Fluence threshold for melting implanted germanium

Dear colleague,

A laser pulse melts your preheated sample when the surface temperature reaches the melting point T_m before the light goes off. The least incident fluence that achieves this follows from heat conduction alone, once the premises below are granted.

Premises and conventions

The sample fills the half-space z ≥ 0, with z measured inward from the irradiated surface. The illumination is uniform over the surface, so the temperature T depends on z and the time t alone. The implanted layer and the material beneath it share one conductivity κ, density ρ and specific heat c, all independent of temperature. Before the pulse the whole sample is at T_0 < T_m.

The pulse is square: its intensity is constant for 0 < t < t_p and zero afterwards. F is the incident energy per unit area over the whole pulse. A constant fraction R, with 0 ≤ R < 1, is reflected, and the rest becomes heat at z = 0. The surface loses no heat to the outside. Below T_m no transformation releases or takes up heat, and melting starts as soon as some point reaches T_m.

The heat flux entering the solid during the pulse is therefore

q = (1 − R) F / t_p.   (1)

The equation for the temperature rise

Let θ(z,t) = T(z,t) − T_0 and D = κ/(ρc). Energy conservation with Fourier's law gives

∂θ/∂t = D ∂²θ/∂z²,   (2)

with θ = 0 at t = 0, θ → 0 as z → ∞, and −κ ∂θ/∂z = q at z = 0 during the pulse.

Solving for the flux first

The condition at the surface concerns the flux J = −κ ∂θ/∂z, so it pays to find J before θ. Differentiating (2) with respect to z shows that J obeys the same equation, ∂J/∂t = D ∂²J/∂z². Its surface value is the constant q, and it vanishes at t = 0 for every z > 0.

Try J = q f(u) with u = z/[2√(Dt)]. Then

∂J/∂t = −q u f′(u)/(2t),
D ∂²J/∂z² = q f″(u)/(4t).

Equating the two gives f″ = −2u f′, hence f′ = −C exp(−u²). The conditions f(0) = 1 and f(∞) = 0 fix C = 2/√π, because ∫₀^∞ exp(−s²) ds = √π/2. Thus

J(z,t) = q erfc(u),   erfc(u) = (2/√π) ∫_u^∞ exp(−s²) ds.   (3)

From the flux to the temperature

Since θ vanishes at great depth, integrating ∂θ/∂z = −J/κ from z to infinity yields

θ(z,t) = (1/κ) ∫_z^∞ J(z′,t) dz′ = [2q√(Dt)/κ] ∫_u^∞ erfc(s) ds.

Integration by parts evaluates the last integral:

∫_u^∞ erfc(s) ds = −u erfc(u) + (2/√π) ∫_u^∞ s exp(−s²) ds
= exp(−u²)/√π − u erfc(u).

The rise during the pulse is therefore

θ(z,t) = [2q√(Dt)/κ] [exp(−u²)/√π − u erfc(u)].   (4)

This function does satisfy (2): its time derivative is (1/κ) ∫_z^∞ D ∂²J/∂z′² dz′ = −(D/κ) ∂J/∂z, which equals D ∂²θ/∂z². It also has the required surface flux, and it tends to zero as t → 0.

It is the one solution among those that decay fast enough at depth for the following integrals to exist and the boundary term at infinity to vanish. The difference w of two such solutions starts at zero and has zero surface flux. Multiplying its heat equation by 2w and integrating by parts gives

d/dt ∫₀^∞ w² dz = −2D ∫₀^∞ (∂w/∂z)² dz ≤ 0.

The integral of w² starts at zero, cannot grow and cannot be negative. Hence w = 0.

The surface temperature

Setting u = 0 in (4) and using √D/κ = 1/√(κρc) gives

θ(0,t) = 2q √[t/(πκρc)],   0 ≤ t ≤ t_p.   (5)

Where and when the sample is hottest

To turn (5) into a threshold, we must show that no other point, and no later time, gives a higher temperature.

During the pulse, ∂θ/∂z = −J/κ is negative, so the surface is the hottest plane. Equation (5) increases with t, so the highest temperature during the pulse is reached at z = 0 and t = t_p.

After the pulse, the linearity of (2) lets us represent the switched-off source by subtracting a delayed copy of the solution. Writing Θ(z,t) for the right-hand side of (4), continued to all t > 0, we have

θ(z,t) = Θ(z,t) − Θ(z,t − t_p),   t > t_p.

Its gradient is

∂θ/∂z = −(q/κ) {erfc[z/(2√(Dt))] − erfc[z/(2√(D(t − t_p)))]}.

For z > 0 the first argument is smaller than the second. As erfc decreases with its argument, the brace is positive and the gradient negative. The surface thus remains the hottest plane. There the rise is proportional to

√t − √(t − t_p) = t_p/[√t + √(t − t_p)],

which is smaller than √t_p for every t > t_p. The maximum over all depths and all times is consequently θ(0,t_p).

The threshold

Inserting (1) into (5) at t = t_p gives the peak rise

θ(0,t_p) = 2(1 − R) F / √(πκρc t_p).

Equating it to T_m − T_0 and solving for F, we obtain

F_th = (T_m − T_0) √(πκρc t_p) / [2(1 − R)].   (6)

For F < F_th no point reaches T_m. At F = F_th the surface reaches it exactly as the pulse ends. For F > F_th, equation (5) can be written as θ(0,t) = (T_m − T_0)(F/F_th)√(t/t_p) up to the onset of melting, so that melting starts at

t_m = t_p (F_th/F)²,

which lies within the pulse.

Two consequences matter for your settings. With the other parameters fixed, preheating lowers the threshold in proportion to T_m − T_0, while lengthening the pulse raises it as √t_p. The second dependence arises because the heat spreads over a depth proportional to √(D t_p) while the light is on.

An energy balance checks the factor in (6). At threshold, (4) reads θ = (T_m − T_0)[exp(−u²) − √π u erfc(u)] at t = t_p. The stored heat per unit area is ρc ∫₀^∞ θ dz. With dz = 2√(D t_p) du and ∫₀^∞ [exp(−u²) − √π u erfc(u)] du = √π/4, it becomes

(T_m − T_0) √(πκρc t_p)/2 = (1 − R) F_th,

which is the absorbed energy.

Numerical illustration

Take a preheat of 300 °C, so T_0 = 573.15 K, and a square pulse of t_p = 30 ns. The solid is a model of implanted germanium with these assumed constant parameters:

melting temperature T_m = 1200 K
conductivity κ = 20 W/(m K)
density ρ = 5300 kg/m³
specific heat c = 400 J/(kg K)
reflectivity R = 0.4

The surface must warm by T_m − T_0 = 626.85 K. The conduction factor is √(πκρc t_p) = 2.00 J/(m² K). Equation (6) then gives

F_th = 0.104 J/cm².

For an implanted layer of thickness d = 50 nm, the same solution gives the temperature at its lower edge when the surface reaches T_m. With 2√(D t_p) = 1060 nm, that edge is at 1150 K, still below T_m. At the threshold fluence, then, this model brings the surface to the melting point while the bottom of the implanted layer remains solid. These values belong to the model with its assumed parameters.

How does the threshold fluence change if you choose another pulse length or preheat? The figure shows F_th from equation (6) against t_p for preheats of 100, 300 and 500 °C, with T_m, κ, ρ, c and R held at the values listed above. Each curve rises ever less steeply as the pulse lengthens, and a hotter start lowers the threshold by the same factor at every pulse length.

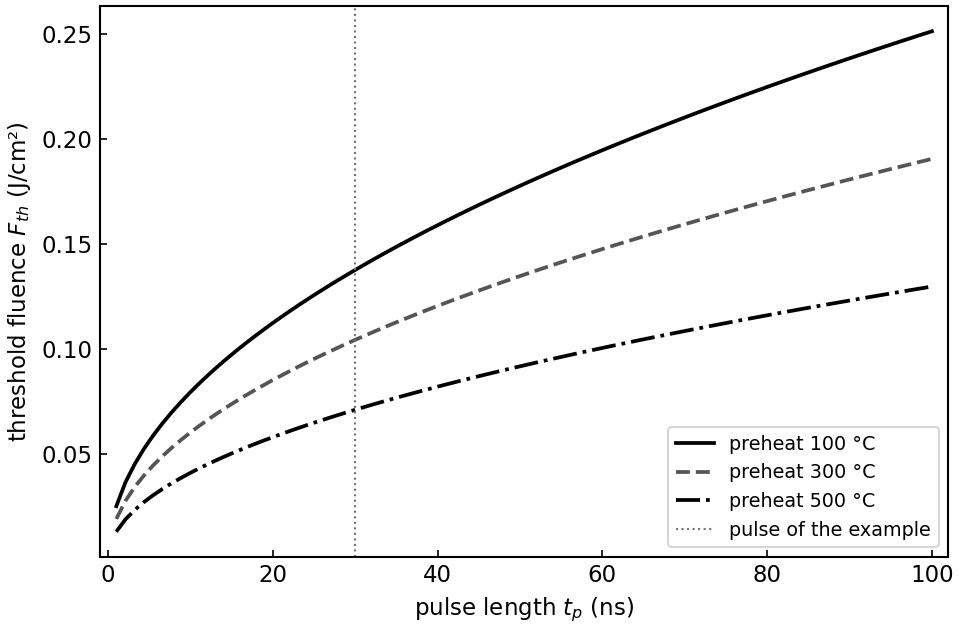

